## How does the smallest retained natural occupation respond to vacuum, nuclear charge and basis size?

> I expand the singlet ground state of H⁻ in natural orbitals, inside a cubic cell with an edge of 20 bohr, and keep the $M=$ 200 most occupied spatial orbitals. I then change one thing at a time: (a) I double the cell edge, (b) I replace the nucleus by that of Li, which gives Li⁺, or (c) I double $M$. Which way does the last occupation $\lambda_M$ move, and by how much?

**Short answer.** More vacuum leaves $\lambda_M$ almost unchanged: it rises by less than 0.10 percent. The Li nucleus multiplies it by 0.244. Doubling $M$ divides it by 6.35.

### The law behind it

I use atomic units, a fixed point nucleus and the nonrelativistic Hamiltonian. The real spatial function is $\Psi=\sum_i c_i\,\phi_i(\mathbf r_1)\phi_i(\mathbf r_2)$, and $\lambda_i=c_i^2$ is the occupation per spin, so $\sum_i\lambda_i=1$. The pair density integrates to $N(N-1)=2$, hence $n_2(\mathbf r,\mathbf r)=2\Psi(\mathbf r,\mathbf r)^2$.

Near coalescence the cusp condition gives $\Psi\simeq\Psi(\mathbf r,\mathbf r)(1+r_{12}/2)$. With a damping factor $e^{-\eta r}$, the Fourier transform of $r$ is

$$\frac{8\pi(3\eta^2-k^2)}{(k^2+\eta^2)^3}\;\longrightarrow\;-\frac{8\pi}{k^4}\qquad(\eta\to0^+).$$

At large local momentum $k$ the coefficient is therefore $c=-4\pi\Psi(\mathbf r,\mathbf r)/k^4$, and

$$\lambda(\mathbf r,k)=\frac{8\pi^2 n_2(\mathbf r,\mathbf r)}{k^8}.$$

Now count one spatial orbital per phase-space volume $(2\pi)^3$. Those with occupation above $\lambda_M$ fill a local sphere of radius $k=(8\pi^2n_2/\lambda_M)^{1/8}$, which contributes $k^3/(6\pi^2)$ per unit volume. Setting the total to $M$ gives, to leading order at large $M$,

$$\lambda_M=8\pi^2\left[\frac{1}{6\pi^2M}\int n_2(\mathbf r,\mathbf r)^{3/8}\,d^3r\right]^{8/3}.$$

The cell volume does not appear.

### Prediction by reasoning

**(a) More vacuum.** The added region contributes to the integral through $n_2^{3/8}$, which decays exponentially away from the ion. So $\lambda_M$ rises, but by an exponentially small amount. The number of plane waves below a fixed cutoff, in contrast, is proportional to the volume and grows eightfold.

**(b) Larger nuclear charge.** The electron cloud contracts. Scaling all lengths by $1/\zeta$ multiplies $n_2$ by $\zeta^6$ and the volume by $\zeta^{-3}$. The integral then changes by $\zeta^{9/4-3}=\zeta^{-3/4}$, and $\lambda_M$ by $\zeta^{-2}$. It falls.

**(c) Larger $M$.** Since $\lambda_M\propto M^{-8/3}$, it falls.

### Calculation

As a model for both ions take

$$\Psi\propto e^{-\zeta(r_1+r_2)}\left(1+\tfrac12 r_{12}\right),$$

which has the electron–electron cusp built in. Integration in the coordinates $r_1+r_2$, $r_2-r_1$ and $r_{12}$ gives the norm factor and the energy

$$D=1+\frac{35}{16\zeta}+\frac{3}{2\zeta^2},$$

$$E=\frac1D\left[\zeta^2+\frac{35\zeta}{16}+2+\frac{35}{64\zeta}-Z\left(2\zeta+\frac{15}{4}+\frac{9}{4\zeta}\right)\right].$$

I choose $\zeta$ to minimise $E$. For H⁻ the minimum is −0.5088 hartree, below the $-1/2$ hartree of a hydrogen atom plus a free electron, so the model binds the second electron.

The normalised function has $n_2(\mathbf r,\mathbf r)=2\zeta^6e^{-4\zeta r}/(\pi^2D)$. Inserting this into the law gives

$$\lambda_M=\frac{16}{\zeta^2+\frac{35}{16}\zeta+\frac32}\left(\frac{32}{81\pi M}\right)^{8/3}.$$

For (a), hold $\Psi$ fixed and let the cell limit the region of integration. The part of the integral outside the inscribed sphere of radius $L/2$ is the fraction

$$f=e^{-x}\left(1+x+\tfrac12x^2\right),\qquad x=\tfrac34\zeta L.$$

Any enlargement of the cell therefore raises $\lambda_M$ by a relative amount below $(1-f)^{-8/3}-1$.

| Ion | $\zeta$ (1/bohr) | $\lambda_M$ at $M=$ 200 | Bound on the relative rise in (a) |
|---|---|---|---|
| H⁻ | 0.826 | 1.16 × 10⁻⁸ | 0.0010 |
| Li⁺ | 2.92 | 2.83 × 10⁻⁹ | 2.5 × 10⁻¹⁶ |

**Result for (b).** The occupation changes by the factor 0.244, whereas pure contraction would give 0.0803. The difference comes from $D$, which decreases as $\zeta$ grows: in the compact ion the factor $1+r_{12}/2$ moves less of the norm away from coalescence. This opposes the contraction without reversing it. At a fixed occupation threshold $M\propto(\lambda_M M^{8/3})^{3/8}$, so Li⁺ needs 0.589 times as many orbitals as H⁻.

The occupation $\lambda_M$, divided by its value for H⁻, is plotted against $\zeta$ at fixed $M=$ 200, for the model and for pure contraction. Both curves fall from H⁻ to Li⁺, but the model falls more slowly and ends a factor of 3.03 above pure contraction.

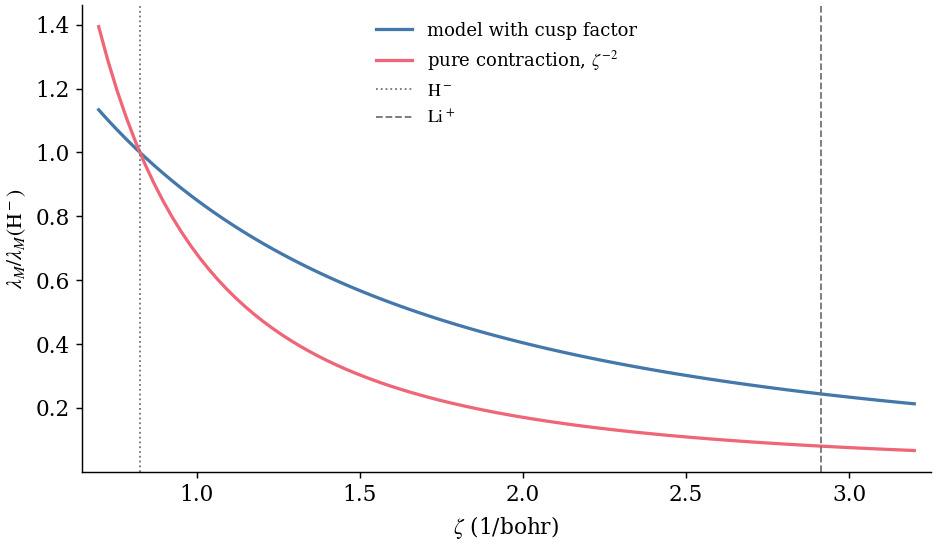

**Result for (c).** The occupation drops by the factor $2^{8/3}$. An omitted pair $\phi_i\phi_i$ at local momentum $k$ has kinetic energy $k^2$, so the discarded part of $\Psi$ carries

$$T_{\rm out}=\int d^3r\int_{k>(8\pi^2n_2/\lambda_M)^{1/8}}\frac{d^3k}{(2\pi)^3}\,\frac{8\pi^2n_2}{k^8}\,k^2=\frac43\left(\frac{\lambda_M}{8\pi^2}\right)^{3/8}\int n_2(\mathbf r,\mathbf r)^{5/8}\,d^3r .$$

This is proportional to $\lambda_M^{3/8}$, that is, to $1/M$. Doubling $M$ halves the discarded kinetic energy, and at fixed $M$ the vacuum again enters through an exponentially small tail.